How do I separate the adsorption and desorption constants of benzotriazole on copper?

QUESTION

I have a model copper bath with benzotriazole as its additive, and I want the adsorption constant ka and the desorption constant kd separately. The copper is held at a fixed potential. For each run I step the additive concentration to a new value C, keep it there, and follow a signal that is linear in the coverage θ until it levels off. Each run gives me two things: the rate λ of the exponential approach, and the final coverage θs, as a fraction of the saturated coverage.

The numbers are made up for this exercise and rounded as data would be. σ is the standard error of λ.

C (mol/m³) | λ (1/s) | σ (1/s) | θs
0.10 | 0.0170 | 0.0005 | 0.30
0.20 | 0.0207 | 0.0006 | 0.44
0.40 | 0.0311 | 0.0009 | 0.61
0.70 | 0.0433 | 0.0013 | 0.74
1.00 | 0.0593 | 0.0018 | 0.79

Every θs has a standard error of 0.02. The standard errors include rounding. All concentrations come from one stock solution, whose strength has a relative standard error of 2 %.

My fit to θs against C looks fine, but it returns wildly different pairs (ka, kd) depending on the starting guess. What is going wrong, what are the two constants, and how far can I trust them?

ANSWER

Your fit to the steady coverages has one free direction, so no starting guess can cure it. The rates λ remove that freedom: plotted against C they form a straight line with slope ka and intercept kd. The coverages still help afterwards, because they tighten the ratio of the two constants.

1. The model and its premises

I take Langmuir kinetics: equivalent sites, at most one molecule per site, and constants that do not depend on coverage. The concentration next to the copper is taken equal to the bath value C throughout a run. I treat the errors of all the readings in your table as independent, with zero mean; the stock solution is handled separately in section 7. Then

dθ/dt = ka·C·(1 − θ) − kd·θ.

Here ka and kd are single symbols. ka has the unit m³/(mol s), and kd has the unit 1/s.

Collect the terms in θ:

dθ/dt = ka·C − (ka·C + kd)·θ.

With a starting coverage θ0 the solution is

θ(t) = θs + (θ0 − θs)·exp(−λt),
λ = ka·C + kd,
θs = ka·C/(ka·C + kd).

Two features matter here. First, λ contains the sum of the two rates, although the coverage may be rising. Second, λ does not depend on θ0. It does not depend on the gain or zero of your signal either, since a linear signal S = S0 + g·θ relaxes with the same exponential.

2. Why the steady coverages cannot separate the constants

Divide numerator and denominator of θs by kd and write K = ka/kd:

θs = K·C/(1 + K·C).

Now multiply both ka and kd by any positive factor m. K stays the same, so θs stays the same at every concentration. The sum of squares in your fit is therefore constant along a whole ray in the (ka, kd) plane, and the fitting routine stops somewhere on that ray. More concentrations or smaller errors in θs would fix K better, but would not select a point on the ray.

The rate does select one, because the same factor turns λ into m·λ. If the absolute coverage is known, even one concentration is enough:

ka = λ·θs/C,  kd = λ·(1 − θs).

Your run at 0.40 mol/m³ gives ka = 0.0474 m³/(mol s) and kd = 0.0121 1/s this way. The relative error of this kd follows from the product: its square is (σ/λ)² + (σθ/(1 − θs))², where σθ is the standard error of θs. That makes 5.9 %. The straight line does better, and it needs no absolute coverage.

3. Fitting the line

Your standard errors differ between runs, so give each run the weight wᵢ = 1/σᵢ² and minimise

χ² = Σ wᵢ·(λᵢ − ka·Cᵢ − kd)².

Define five sums over the runs:

W0 = Σ wᵢ,  W1 = Σ wᵢCᵢ,  W2 = Σ wᵢCᵢ²,
Y0 = Σ wᵢλᵢ,  Y1 = Σ wᵢCᵢλᵢ.

Setting the derivatives with respect to kd and ka to zero gives

W1·ka + W0·kd = Y0,
W2·ka + W1·kd = Y1.

With Δ = W0·W2 − W1² the solution is

ka = (W0·Y1 − W1·Y0)/Δ,
kd = (W2·Y0 − W1·Y1)/Δ.

For your data:

ka = 0.0461 m³/(mol s)
kd = 0.01209 1/s

Before using these, look at the residuals. Divided by their standard errors, from the lowest concentration to the highest, they are 0.6, -1.0, 0.6, -0.8 and 0.6. Their squares add up to χ² = 2.84. Five runs minus two fitted constants leave three degrees of freedom. If the line is right and the errors are Gaussian with the stated σ, χ² has mean 3 and standard deviation √6. Your value lies within one standard deviation of the mean, so this test gives no reason to reject the line.

C runs from 0 to just beyond your highest concentration in this plot of the measured rates λ and the weighted fit, with ka = 0.0461 m³/(mol s) and kd = 0.01209 1/s held fixed. The points lie close to the line, on both sides of it. At C = 0 the line comes down to the marked level kd, and its rise above that level is ka·C.

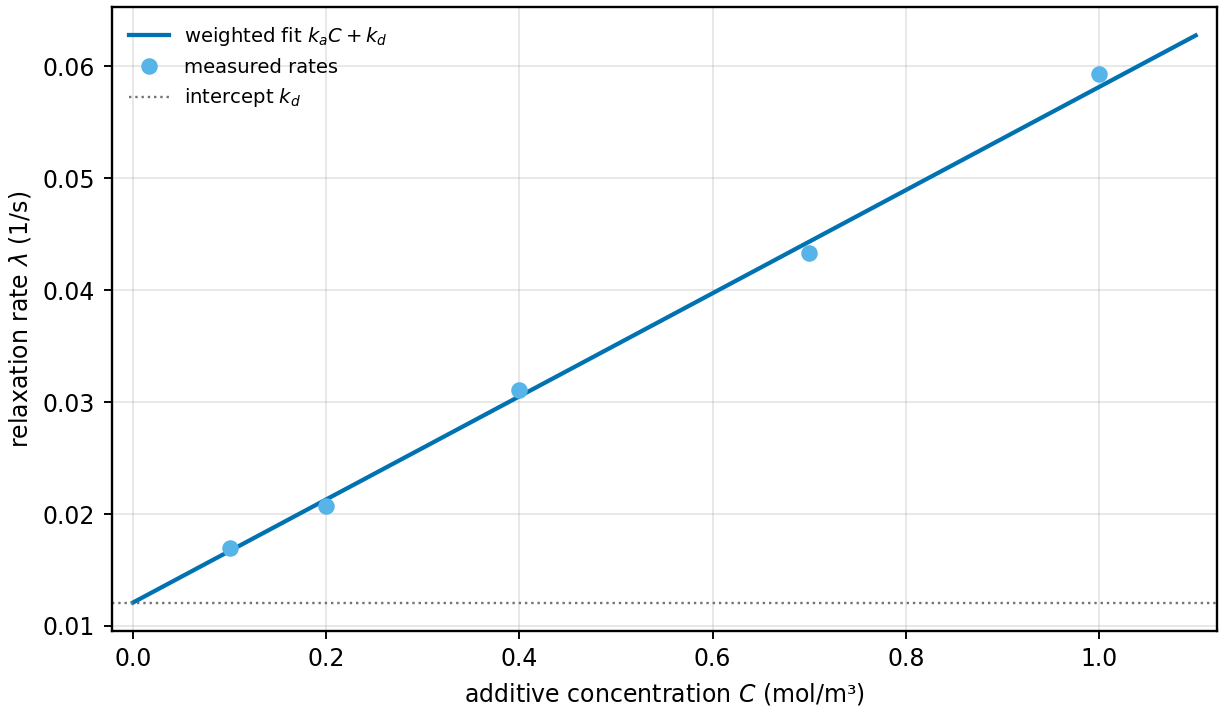

4. How errors in λ reach ka and kd

Both estimates are linear in the measured rates:

ka = Σ gᵢλᵢ,  gᵢ = wᵢ·(W0·Cᵢ − W1)/Δ,
kd = Σ hᵢλᵢ,  hᵢ = wᵢ·(W2 − W1·Cᵢ)/Δ.

The coefficients tell you what one bad run does. At your lowest concentration h = 0.78, and at the highest h = -0.10. If the lowest-concentration rate is too high, kd comes out too high by 0.78 times that error. If the highest-concentration rate is too high, the line is tilted upwards and kd comes out too low.

For independent errors the variance of ka is Σ gᵢ²σᵢ². Since wᵢ²σᵢ² = wᵢ, this is

var(ka) = Σ wᵢ·(W0·Cᵢ − W1)²/Δ²
= (W0²·W2 − 2·W0·W1² + W0·W1²)/Δ²
= W0/Δ.

The same steps with hᵢ², and with the product gᵢhᵢ, give

var(kd) = W2/Δ,
cov(ka, kd) = −W1/Δ.

The standard errors are therefore

σ(ka) = 0.0015 m³/(mol s), or 3.4 %,
σ(kd) = 0.00050 1/s, or 4.2 %.

The covariance is negative because all your concentrations are positive: a steeper line through the same cloud of points meets the axis lower down. The correlation coefficient is -0.75.

You need that covariance as soon as you form the ratio. To first order, the relative change of K = ka/kd is the relative change of ka minus that of kd. Write A and B for the relative variances of ka and kd, and G for their relative covariance:

A = var(ka)/ka²,  B = var(kd)/kd²,  G = cov(ka, kd)/(ka·kd).

Then the relative variance of K is

v = A + B − 2G.

As G is negative, the last term adds to the error. The line gives K = 3.81 m³/mol with a relative error of 7.0 %. Leaving out the covariance would have given 5.4 %, which is too small.

5. What the steady coverages say about K

Fit the coverages with the one constant that they can determine. Let f(C) = K·C/(1 + K·C), whose derivative with respect to K is

f′(C) = C/(1 + K·C)².

All θs have the same standard error, so minimise Σ (θsᵢ − fᵢ)². The condition is

Σ (θsᵢ − fᵢ)·fᵢ′ = 0.

Solving it numerically gives Kθ = 3.99 m³/mol.

For its error, suppose each coverage is the true f plus a small error eᵢ, and let the estimate move by δK. To first order the condition becomes Σ (eᵢ − fᵢ′·δK)·fᵢ′ = 0, hence

δK = Σ fᵢ′eᵢ / Σ fᵢ′²,
σ(Kθ) = σθ/√(Σ fᵢ′²).

Evaluated at the fitted K, this is 0.17 m³/mol, or 4.2 %.

You now have two values of K from different readings: one from rates, one from coverages. Their logarithms differ by

r = ln(Kθ/K) = 0.047,

and the standard error of that difference is √(v + u) = 0.082, where u is the relative variance of Kθ. The two values agree within one standard error. This is a second test of the model, since both the line and the isotherm must have the same ka/kd.

6. Using both sets of data

As the two values agree, combine them. Let p and q be the small relative corrections to the ka and kd of the line. They should stay close to zero, as judged by the covariance of the line, while p − q should come close to r, as judged by u. The function to minimise is

Q = (B·p² − 2G·p·q + A·q²)/(A·B − G²) + (r − p + q)²/u.

The first term is the quadratic form of the inverse covariance matrix. Setting both derivatives to zero, and multiplying by the covariance matrix, gives

p = (A − G)·s,  q = (G − B)·s,  s = (r − p + q)/u.

Subtract the second from the first: p − q = v·s. Put this into the expression for s and solve: s = r/(v + u). So

p = (A − G)·r/(v + u),
q = (G − B)·r/(v + u).

The errors follow from the same linear relations. The error of r is the error of ln Kθ minus that of ln K, and the latter is correlated with ka and kd. Keeping that correlation gives the new relative variances

A′ = A − (A − G)²/(v + u),
B′ = B − (B − G)²/(v + u).

Both subtracted terms are positive, so both constants gain, although the coverages by themselves determine neither. They restrict the ratio, and the line turns that restriction into information on each constant. The combined result is

ka = 0.0468 ± 0.0010 m³/(mol s),
kd = 0.01186 ± 0.00029 1/s.

The relative errors have fallen to 2.1 % and 2.4 %.

This combination used first-order changes. To check that step, I also minimised the sum of χ² for the rates and χ² for the coverages with the full formulas. That gives ka = 0.0468 m³/(mol s) and kd = 0.01186 1/s. Each differs from the combined value above by less than a tenth of its standard error.

7. Errors that the scatter does not show

The stock solution. Suppose every true concentration is (1 + ε) times the value on your label. The rates then follow

λ = ka·(1 + ε)·C + kd

in terms of the label value C. The slope is wrong by the factor 1 + ε, and the intercept is untouched. The isotherm contains K and C only as a product, so Kθ is wrong by the same factor. Hence the agreement in section 5 cannot reveal a wrong stock solution. Its 2 % must be added to the error of ka in quadrature, which raises it from 2.1 % to 2.9 %. The error of kd stays as it is.

Additive left in the bath. Suppose instead that the same unrecorded amount δ is present in every run. Then

λ = ka·C + (kd + ka·δ).

Now the slope is right and the intercept is too high by ka·δ. A residue of δ = σ(kd)/ka = 0.011 mol/m³ shifts the intercept by one full standard error of the line fit. The points still lie on a perfect straight line, so χ² for the rates gives no warning.

8. The run I would add

Let the copper take up additive, transfer it to an additive-free bath that is kept free of additive, and follow the decay. With C = 0 the rate is λ = kd, directly. In the fit this run adds its weight w to W0 and leaves W1 and W2 alone, so

1/var(kd) = Δ/W2 + w.

The information on the intercept simply adds up. If the new rate had the same standard error as your lowest-concentration run, the line alone would give σ(kd) = 0.00036 1/s instead of 0.00050 1/s.

You can also predict that decay before measuring it. The coverage should halve in

t½ = ln 2/kd = 58.5 ± 1.4 s,

using the combined kd; the relative error of t½ equals that of kd to first order. A half-life well outside this range would contradict the model or its inputs, for instance through additive left in the earlier baths.

In short: fit K to the coverages, fit the line to the rates, compare the two ratios, and then combine them. For your data the constants are ka = 0.0468 ± 0.0013 m³/(mol s), with the stock solution included, and kd = 0.01186 ± 0.00029 1/s.